# Office hours: does the barrier know about transverse energy?

**Lecturer:** The Tsu-Esaki formula gives the gate current density as
$$J_0=\frac{q\,m\,k_BT}{2\pi^2\hbar^3}\int_0^\infty T_0(E_z)\,\ln\frac{1+e^{(E_{F1}-E_z)/k_BT}}{1+e^{(E_{F2}-E_z)/k_BT}}\,dE_z .$$
Here $T$ without an index is the temperature, $T_0$ is the transmission probability, $q>0$ is the elementary charge and $m$ is the electrode mass. Energies start at the band bottom of electrode 1. A bias $V>0$ puts electrode 2 lower, so $E_{F2}=E_{F1}-qV$, and $J_0$ counts net electron flow from 1 to 2 as positive. Today we question one premise: that transmission depends on the normal energy $E_z$ alone.

**Student:** That premise looks safe to me. Transverse momentum is conserved, so transverse motion can't matter.

**Lecturer:** Conserving momentum is not conserving transverse energy. Let's find the line where the premise enters. Write $\mathcal T$ for the transmission before we assume anything about its arguments. With two spins and identical parabolic, isotropic electrode bands,
$$J=2q\int_{k_z>0}\frac{d^3k}{(2\pi)^3}\,v_z\,\mathcal T\,(f_1-f_2).$$
Use $v_z\,dk_z=dE_z/\hbar$ and $d^2k_t=2\pi m\,dE_t/\hbar^2$, the latter after the angular integral. Then
$$J=C\int_0^\infty dE_z\int_0^\infty dE_t\;\mathcal T(E_z,E_t)\,(f_1-f_2),\qquad C=\frac{qm}{2\pi^2\hbar^3}.$$
The Fermi functions $f_1,f_2$ depend on the total energy $E=E_z+E_t$.

**Student:** And if $\mathcal T=T_0(E_z)$, it comes out of the inner integral. What remains is $\int_0^\infty f_1\,dE_t=k_BT\ln[1+e^{(E_{F1}-E_z)/k_BT}]$, and the same for $f_2$. That's the logarithm.

**Lecturer:** So the premise enters when you pull $\mathcal T$ out. Now give the oxide its own isotropic parabolic mass $m_b<m$, and let $U(z)$ be its conduction band edge. The same $k_t$ costs a different energy there, $\hbar^2k_t^2/2m_b=(m/m_b)E_t$. For an evanescent wave with decay constant $\kappa$,
$$E_z+E_t=U+\frac{m}{m_b}E_t-\frac{\hbar^2\kappa^2}{2m_b}.$$
Solving for the decay constant gives
$$\frac{\hbar^2\kappa^2}{2m_b}=U-E_z+\gamma E_t,\qquad \gamma=\frac{m}{m_b}-1 .$$

**Student:** So transverse motion raises the barrier by $\gamma E_t$.

**Lecturer:** Yes. Take the WKB exponential $\mathcal T=\exp(-2\int\kappa\,dz)$ over the forbidden region as our transmission model. Raising $U$ by $\gamma E_t$ is the same as lowering the energy by that amount, hence
$$\mathcal T(E_z,E_t)=T_0(E_z-\gamma E_t).$$
The Tsu-Esaki premise is the case $\gamma=0$.

## The first correction

**Student:** At 400 K the thermal energy is tiny, and so is $E_t$. I'd expect a small correction.

**Lecturer:** Let's compute before we judge. To first order in $\gamma$, $\mathcal T\approx T_0(E_z)-\gamma E_t\,T_0'(E_z)$. Define the first transverse moment
$$S(E_z)=\int_0^\infty E_t\,(f_1-f_2)\,dE_t .$$
The correction is
$$\delta J=-\gamma C\int_0^\infty T_0'(E_z)\,S(E_z)\,dE_z .$$

**Student:** Then I need the slope of $T_0$, so the answer depends on the barrier shape.

**Lecturer:** Integrate by parts. Since $f_1$ depends on $E_z+E_t$, its derivative with respect to $E_z$ equals that with respect to $E_t$. A partial integration over $E_t$ then gives
$$S'(E_z)=-\int_0^\infty(f_1-f_2)\,dE_t ,$$
which is minus the supply function. Therefore
$$\delta J=-\gamma\,(1-r)\,J_0,\qquad r=\frac{C\,T_0(0)\,S(0)}{J_0}.$$
The term $r$ comes from the band bottom. If $T_0(0)$ is small enough to make $r\ll1$, the relative correction is $-\gamma$.

**Student:** No temperature and no barrier height? That can't be right. A smaller $E_t$ must mean a smaller correction.

**Lecturer:** Which electrons set the typical $E_t$? Fix the total energy $E$ and suppose $\ln T_0$ has constant slope $a$. At $\gamma=0$ the electrons that get through are weighted by $T_0(E-E_t)\propto e^{-aE_t}$. If the range of $E_t$ is long compared with $1/a$, their mean transverse energy is $1/a$, not $k_BT$. The first-order loss for each is $\gamma aE_t$, and its mean is $\gamma$. A steeper barrier punishes transverse energy more, but it also admits less of it.

## Numbers for the capacitor

**Student:** Fine. Put in a TiN/HfO$_2$/TiN capacitor.

**Lecturer:** I'll use a model metal/oxide/metal capacitor of that kind, with identical electrodes and a uniform field in the oxide. The temperature and bias are given; the other entries are assumed parameters, so the currents belong to the model.

| Quantity | Value | Status |
|---|---:|---|
| temperature | 400 K | given |
| bias $V$ | 1 V | given |
| oxide thickness $d$ | 4 nm | assumed |
| electrode mass $m/m_e$ | 1.0 | assumed |
| oxide mass $m_b/m_e$ | 0.2 | assumed |
| $E_{F1}$ above band bottom | 5 eV | assumed |
| barrier $\phi$ above $E_{F1}$ at electrode 1 | 2 eV | assumed |

The band edge is $U(z)=U_0-qVz/d$ with $U_0=E_{F1}+\phi$. For $\varepsilon\le U_0-qV$ the whole oxide is forbidden, and integrating $2\kappa$ gives
$$-\ln T_0(\varepsilon)=\frac{4d\sqrt{2m_b}}{3\hbar qV}\left[(U_0-\varepsilon)^{3/2}-(U_0-qV-\varepsilon)^{3/2}\right].$$
At $\varepsilon=E_{F1}$ this exponent is 22.3.

**Student:** And the typical transverse energy?

**Lecturer:** The slope of $\ln T_0$ at $E_{F1}$ gives $1/a=$ 0.132 eV, while $k_BT=$ 0.0345 eV. Your thermal estimate used the smaller energy. The band-bottom term is $r=$ 5.3 × 10⁻⁹, so we can drop it here.

**Student:** Then $\gamma=m/m_b-1=$ 4, and the first-order current is −3.00 times $J_0$. That's negative! Electrons would flow uphill.

**Lecturer:** What does that tell you?

**Student:** That your correction is wrong.

**Lecturer:** The coefficient is right; the expansion is being used outside its range. In the double integral $\mathcal T>0$, and $f_1>f_2$ for $V>0$, so the true $J$ is positive. Our expansion needs $\gamma aE_t\ll1$ for $E_t$ near $1/a$, which means $\gamma\ll1$. This capacitor does not satisfy that.

## Keeping the whole shift

**Student:** So we need second order, third order, and so on?

**Lecturer:** We can avoid the series. Use the total energy $E$ as the outer variable:
$$J=C\int_0^\infty dE\,(f_1-f_2)\int_0^E dE_t\;T_0\big(E-(1+\gamma)E_t\big).$$
At fixed $E$ substitute $\varepsilon=E-(1+\gamma)E_t$. Then $dE_t=-d\varepsilon/(1+\gamma)$, and $\varepsilon$ runs from $E$ down to $-\gamma E$. Because $1+\gamma=m/m_b$,
$$J=\frac{m_b}{m}\left[J_0+C\int_0^\infty dE\,(f_1-f_2)\int_{-\gamma E}^{0}T_0(\varepsilon)\,d\varepsilon\right].$$

**Student:** The first part is $J_0$ because $\int_0^E T_0(\varepsilon)\,d\varepsilon$ is the inner integral at $\gamma=0$. But you can't just throw away the second part.

**Lecturer:** I'll bound it. $T_0$ increases with energy, so $T_0(\varepsilon)\le T_0(0)$ for $\varepsilon\le0$. The inner integral is at most $\gamma E\,T_0(0)$. Its integral over $E$ contains $\int_0^\infty E(f_1-f_2)\,dE=S(0)$, the same moment as before. Thus
$$J=\frac{m_b}{m}\,J_0\,(1+\rho),\qquad 0\le\rho\le\gamma r .$$
For our capacitor $\gamma r=$ 2.1 × 10⁻⁸.

**Student:** So the mass in front changes from the electrode's to the oxide's?

**Lecturer:** With $\rho$ dropped, yes:
$$J\simeq\frac{q\,m_b\,k_BT}{2\pi^2\hbar^3}\int_0^\infty T_0(E_z)\,\ln\frac{1+e^{(E_{F1}-E_z)/k_BT}}{1+e^{(E_{F2}-E_z)/k_BT}}\,dE_z .$$

**Student:** How does that agree with $-\gamma$?

**Lecturer:** Expand the factor: $m_b/m=1/(1+\gamma)=1-\gamma+\gamma^2-\dots$ for $|\gamma|<1$. Its first-order term, $-\gamma$, is the relative correction we derived for $r\ll1$. The error of stopping there is
$$\frac{1}{1+\gamma}-(1-\gamma)=\frac{\gamma^2}{1+\gamma}.$$
A better parameter is $\delta=1-m_b/m$. In terms of $\delta$ the factor is $1-\delta$, and the series ends after its first correction.

The current ratio $J/J_0$ is plotted here against $\gamma$, with the band-bottom terms dropped, for the whole shift and for the first-order expansion. The two curves agree near $\gamma=0$, but the first-order line crosses zero at $\gamma=1$ while the full factor stays positive. At the capacitor's $\gamma=$ 4, the full factor is 0.200.

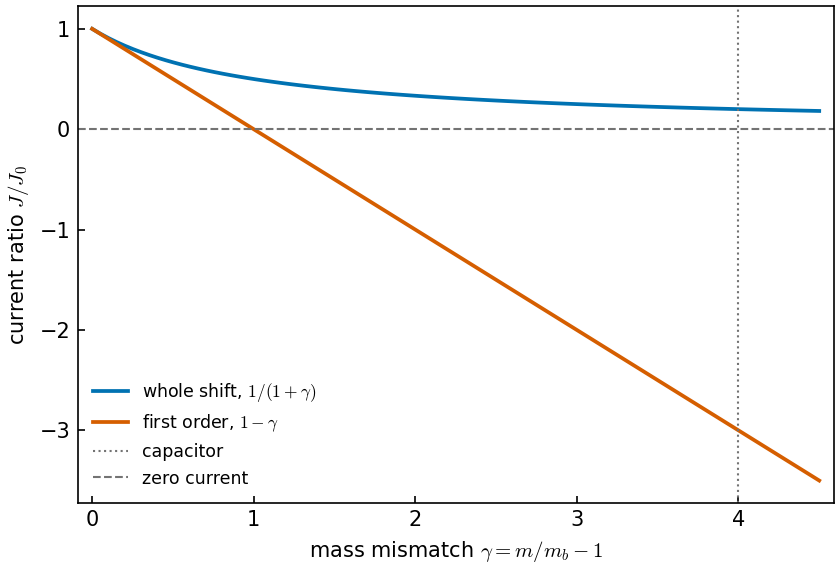

**Student:** I want the currents, and not from your shortcut alone.

**Lecturer:** Here are both, with the corrected current taken from the double integral itself.

| Calculation | Current density |
|---|---:|
| Tsu-Esaki, $\mathcal T=T_0(E_z)$ | 0.0704 A/cm² |
| double integral, $\mathcal T=T_0(E_z-\gamma E_t)$ | 0.0141 A/cm² |

The correction is $-$80 % of $J_0$. The shortcut predicts $-\delta$, or $-$80 %.

**Student:** Would cooling the capacitor make the correction smaller?

**Lecturer:** Look at where we substituted: at fixed $E$, with the Fermi functions standing outside. Temperature changes $J_0$ and the bound on $\rho$, but it does not enter the factor $m_b/m$. As long as $\gamma r\ll1$, cooling leaves the relative correction at $-\delta$.

**Student:** Then suppose I fit a measured current with the original formula and the electrode mass in front. What goes wrong?

**Lecturer:** Under our premises your prefactor is too large by $m/m_b$. To match the same current, the fit must lower the transmission by that factor, which adds $\ln(m/m_b)=$ 1.61 to the tunnelling exponent if the shift is uniform in energy. If barrier height or thickness is the free parameter, the fit would then assign to it a suppression that comes from transverse motion.

**Student:** So conserving $k_t$ didn't make transverse motion irrelevant. It made the oxide charge a different energy for it.

**Lecturer:** And the extra charge, $\gamma E_t$, vanishes when $m_b=m$. Then $\gamma=0$, the transmission depends on $E_z$ alone, and the original formula follows.